# Thermal start angles and the frozen-start write error

## Statement

A perpendicular free layer is treated as a macrospin with energy $E(\theta)=E_b\sin^2\theta$, where $\theta$ is the angle in radians between the magnetisation and its initial easy direction. The stability factor is $\Delta=E_b/k_BT$. Before the write pulse, $\theta_0$ follows the Boltzmann distribution restricted to the initial well, $0\le\theta_0<\pi/2$.

**Start angles.** For $\Delta\gg1$ and angles of order $1/\sqrt\Delta$,

$$P(\theta_0>x)\simeq e^{-\Delta x^2}.$$

**Write error.** Let thermal noise be neglected from the start of the pulse onwards, and let the pulse switch the layer if and only if $\theta_0>q$. The write error rate is then

$$W=P(\theta_0\le q)\simeq 1-e^{-\Delta q^2},\qquad W\simeq\Delta q^2\ \text{ for }\ \Delta q^2\ll1 .$$

**Threshold angle.** For a rectangular pulse of length $t_p$ with a damping-like torque of constant efficiency, at $i>1$ times the threshold current,

$$q^2\simeq C_i\,e^{-2(i-1)t_p/t_D},\qquad C_i=2^{2i/(i+1)}\left(\frac{i-1}{i}\right)^{2/(i+1)},$$

when $q\ll1$ and $q^2\ll i-1$. The damping time $t_D$ is defined in Problem 4. The five problems below prove these statements and apply them to a layer with $\Delta=$ 90.

## Problem 1. From the Boltzmann factor to one integral

**Task.** Express $P(\theta_0\le q)$ through the variable $s=\sin^2\theta$, for $0<q<\pi/2$.

**Result.**

$$P(\theta_0\le q)=\frac{1}{J}\int_0^{\sin^2 q}\frac{e^{-\Delta s}}{\sqrt{1-s}}\,ds,\qquad J=\int_0^1\frac{e^{-\Delta s}}{\sqrt{1-s}}\,ds .$$

**Solution.** Directions are weighted by solid angle. The energy does not depend on the azimuth, so integration over it gives a constant factor, and the density in $\theta$ is proportional to $\sin\theta\,e^{-\Delta\sin^2\theta}$.

In the initial well $\cos\theta=\sqrt{1-s}$. From $ds=2\sin\theta\cos\theta\,d\theta$ follows

$$\sin\theta\,d\theta=\frac{ds}{2\sqrt{1-s}} .$$

The factor $1/2$ appears in the numerator and in the normalisation, and cancels. The limits $\theta=q$ and $\theta=\pi/2$ become $s=\sin^2q$ and $s=1$.

## Problem 2. The limit of high stability

**Task.** Find the distribution of $\theta_0$ for $\Delta\to\infty$ on the scale $1/\sqrt\Delta$, its root-mean-square angle, and the first correction to the error at small $q$.

**Result.** With $x=\sqrt{y/\Delta}$ and $y$ fixed, $P(\theta_0>x)\to e^{-y}$. The limiting density is $2\Delta x\,e^{-\Delta x^2}$, with root-mean-square angle $1/\sqrt\Delta$. At finite large $\Delta$,

$$\lim_{q\to0}\frac{P(\theta_0\le q)}{q^2}=\frac1J=\Delta-\frac12+O(1/\Delta).$$

**Solution.** Put $s=v/\Delta$ in the integrals of Problem 1. The upper limit of the numerator becomes $\Delta\sin^2\!\sqrt{y/\Delta}$, which tends to $y$. The root $\sqrt{1-v/\Delta}$ tends to 1 at each fixed $v$, so

$$\Delta\int_0^{\sin^2x}\frac{e^{-\Delta s}}{\sqrt{1-s}}\,ds\to\int_0^y e^{-v}\,dv=1-e^{-y}.$$

For the normalisation, split the range at $s=1/2$. Below it, the integrand in $v$ is at most $\sqrt2\,e^{-v}$, and dominated convergence gives $\Delta J\to1$ from this part. The part above contributes to $\Delta J$ at most

$$\Delta e^{-\Delta/2}\int_{1/2}^1\frac{ds}{\sqrt{1-s}}=\sqrt2\,\Delta e^{-\Delta/2},$$

which tends to zero. Hence $P(\theta_0\le x)\to1-e^{-y}$, and its complement is $e^{-y}=e^{-\Delta x^2}$.

Differentiating $1-e^{-\Delta x^2}$ gives the density. Its second moment, with $v=\Delta x^2$, is

$$\int_0^\infty x^2\,2\Delta x\,e^{-\Delta x^2}dx=\frac1\Delta\int_0^\infty v\,e^{-v}dv=\frac1\Delta .$$

For the correction, the numerator in Problem 1 tends to $q^2$ as $q\to0$ at fixed $\Delta$, in the sense that their ratio tends to 1. Watson's lemma applies to $J$, because $1/\sqrt{1-s}=1+s/2+O(s^2)$ near $s=0$ and the function is integrable up to $s=1$:

$$J=\frac1\Delta+\frac1{2\Delta^2}+O(\Delta^{-3}).$$

Its reciprocal is $\Delta-1/2+O(1/\Delta)$. The law $\Delta q^2$ therefore overestimates the small-$q$ error by a relative amount $1/(2\Delta)$ to leading order.

## Problem 3. The frozen-start error

**Task.** Obtain the write error rate for a threshold angle $q$, and bound the error of its linear form.

**Result.** With $y=\Delta q^2$,

$$W\simeq1-e^{-y},\qquad y-\frac{y^2}{2}<1-e^{-y}<y\quad(y>0).$$

**Solution.** Without noise during and after the pulse, the start angle alone decides the outcome. Failure is the event $\theta_0\le q$, whose probability in the limit of Problem 2 is $1-e^{-\Delta q^2}$.

For $v>0$ one has $1-v<e^{-v}<1$. Integration from 0 to $y$ gives the two bounds. The linear form thus lies above $1-e^{-y}$, by less than the fraction $y/2$ of $y$.

The condition for the linear form is $q\ll1/\sqrt\Delta$, which is stronger than $q\ll1$ when $\Delta\gg1$. At $q=1/\sqrt\Delta$ the linear form gives 1, whereas $1-e^{-y}$ gives $1-1/e$. At fixed $q$, a larger $\Delta$ raises the error, because it concentrates the start angles closer to the axis.

## Problem 4. The threshold angle of a pulse

**Task.** Let $\mathbf m$ be the unit magnetisation, $\mathbf z$ the initial easy direction and $B_k$ the anisotropy field in tesla. With $\gamma>0$ and damping constant $\alpha>0$, the motion during the pulse is

$$\frac{d\mathbf m}{dt}=-\frac{\gamma B_k}{1+\alpha^2}\Big[\cos\theta\,\mathbf m\times\mathbf z+\alpha(\cos\theta-i)\,\mathbf m\times(\mathbf m\times\mathbf z)\Big].$$

The number $i$ is proportional to the current and independent of angle. An extra term along $\mathbf m\times\mathbf z$ on the right-hand side of this equation would change the azimuth alone. Find $q$ for $i>1$.

**Result.** With $t_D=(1+\alpha^2)/(\alpha\gamma B_k)$,

$$t_D\,\frac{d\theta}{dt}=(i-\cos\theta)\sin\theta,\qquad q^2\simeq C_i\,e^{-2(i-1)t_p/t_D}\quad(q\ll1,\ q^2\ll i-1).$$

**Solution.** The $z$ component of $\mathbf m\times\mathbf z$ is zero. That of $\mathbf m\times(\mathbf m\times\mathbf z)=\mathbf m\cos\theta-\mathbf z$ is $-\sin^2\theta$. Therefore

$$\frac{d\cos\theta}{dt}=\frac{(\cos\theta-i)\sin^2\theta}{t_D},$$

and division by $-\sin\theta$ gives the equation for $\theta$. Near $\theta=0$ it reads $t_D\,d\theta/dt=(i-1)\theta$, so $i=1$ is the threshold current.

For $i>1$ the angle grows throughout $0<\theta<\pi$. After the pulse, $i=0$ and $t_D\,d\theta/dt=-\sin\theta\cos\theta$. A layer beyond $\pi/2$ then relaxes to $\pi$, and one short of $\pi/2$ returns to 0. Solutions of a first-order autonomous equation keep their order, so $q$ is the start angle that reaches $\pi/2$ just at $t_p$.

With $u=\cos\theta$ and $u_q=\cos q$,

$$\frac{t_p}{t_D}=\int_0^{u_q}\frac{du}{(i-u)(1-u^2)} .$$

The partial fractions are

$$\frac{1}{(i-u)(1-u^2)}=-\frac{1}{(i^2-1)(i-u)}+\frac{1}{2(i-1)(1-u)}+\frac{1}{2(i+1)(1+u)},$$

and integration gives

$$\frac{t_p}{t_D}=\frac{1}{i^2-1}\ln\frac{i-u_q}{i}-\frac{\ln(1-u_q)}{2(i-1)}+\frac{\ln(1+u_q)}{2(i+1)} .$$

For $q\ll1$ and $q^2\ll i-1$, insert $1-u_q\simeq q^2/2$ in the second logarithm and $u_q\to1$ in the other two. Multiplication by $2(i-1)$ and solving for $q^2$ yield

$$\ln q^2=\ln2+\frac{i-1}{i+1}\ln2+\frac{2}{i+1}\ln\frac{i-1}{i}-2(i-1)\frac{t_p}{t_D}.$$

The two terms with $\ln2$ add up to $\frac{2i}{i+1}\ln2$, which gives $C_i$.

## Problem 5. A double-MgO free layer

**Task.** A free layer between two MgO barriers has $\Delta=$ 90. Its macrospin barrier $E_b$ includes the anisotropy of both interfaces. Find

1. the root-mean-square start angle,
2. the write error for a threshold angle $q=$ 0.02 rad,
3. the pulse lengths for three target error rates.

For part 3 the model has an assumed current ratio $i=$ 3, an assumed damping constant $\alpha=$ 0.01, an assumed anisotropy field $B_k=$ 0.3 T and $\gamma=g\mu_B/\hbar$ with an assumed $g=$ 2.

**Result.** The root-mean-square start angle is 0.105 rad, or 6.04 degrees. The write error at the stated threshold angle is 0.03536. The model's pulse lengths are:

| Target $W$ | Threshold angle $q$ (rad) | Pulse length $t_p$ (ns) |
|---|---|---|
| 10⁻³ | 0.00333 | 5.80 |
| 10⁻⁶ | 1.05 × 10⁻⁴ | 9.08 |
| 10⁻⁹ | 3.33 × 10⁻⁶ | 12.3 |

**Solution.** Part 1 is $1/\sqrt\Delta$ from Problem 2.

For part 2, $\Delta q^2=$ 0.03600, and $1-e^{-\Delta q^2}=$ 0.03536. The integrals of Problem 1, evaluated without the high-stability limit, give 0.03516.

For part 3, invert the error formula and then the pulse formula:

$$q^2=\frac{-\ln(1-W)}{\Delta},\qquad t_p=\frac{t_D}{2(i-1)}\ln\frac{C_i}{q^2}.$$

The parameters give $t_D=$ 1.90 ns and $C_i=$ 2.31. Inserting the three targets produces the table.

In the linear range, $W\simeq\Delta C_i e^{-2(i-1)t_p/t_D}$. A tenfold reduction of the error therefore costs an additional pulse time

$$\delta t=\frac{t_D\ln10}{2(i-1)},$$

which is 1.09 ns in this model. Doubling $\Delta$ at fixed $i$, $t_D$ and target error lengthens the pulse by $t_D\ln2/[2(i-1)]$, here 0.328 ns.

How strongly does the current ratio $i$ affect the pulse length needed for a low write error? The plot shows $W\simeq1-e^{-\Delta q^2}$, with $q^2$ from the pulse formula, against $t_p$ at fixed $\Delta=$ 90 and $t_D=$ 1.90 ns. Once the error is well below one, each curve becomes a straight line on the logarithmic scale, and a larger $i$ makes it steeper, so that the same error is reached with a shorter pulse.

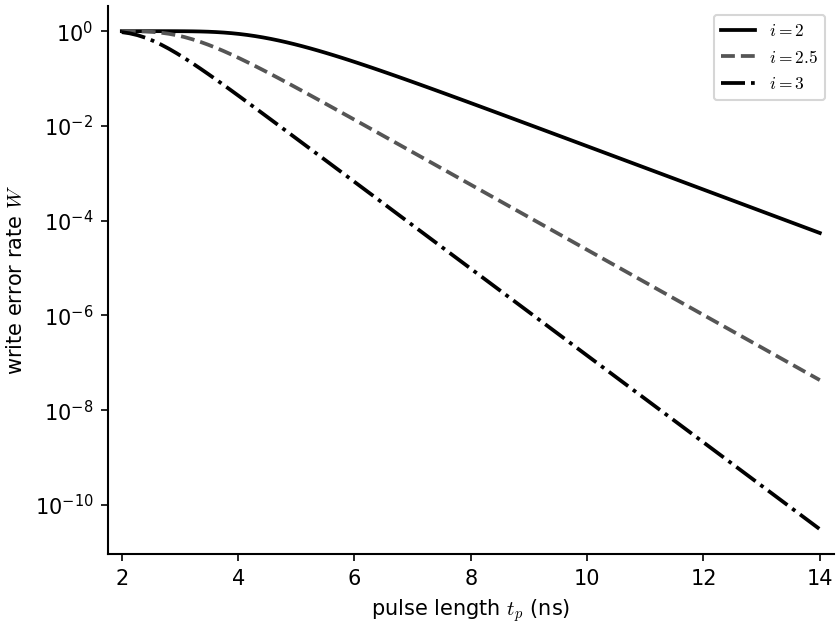

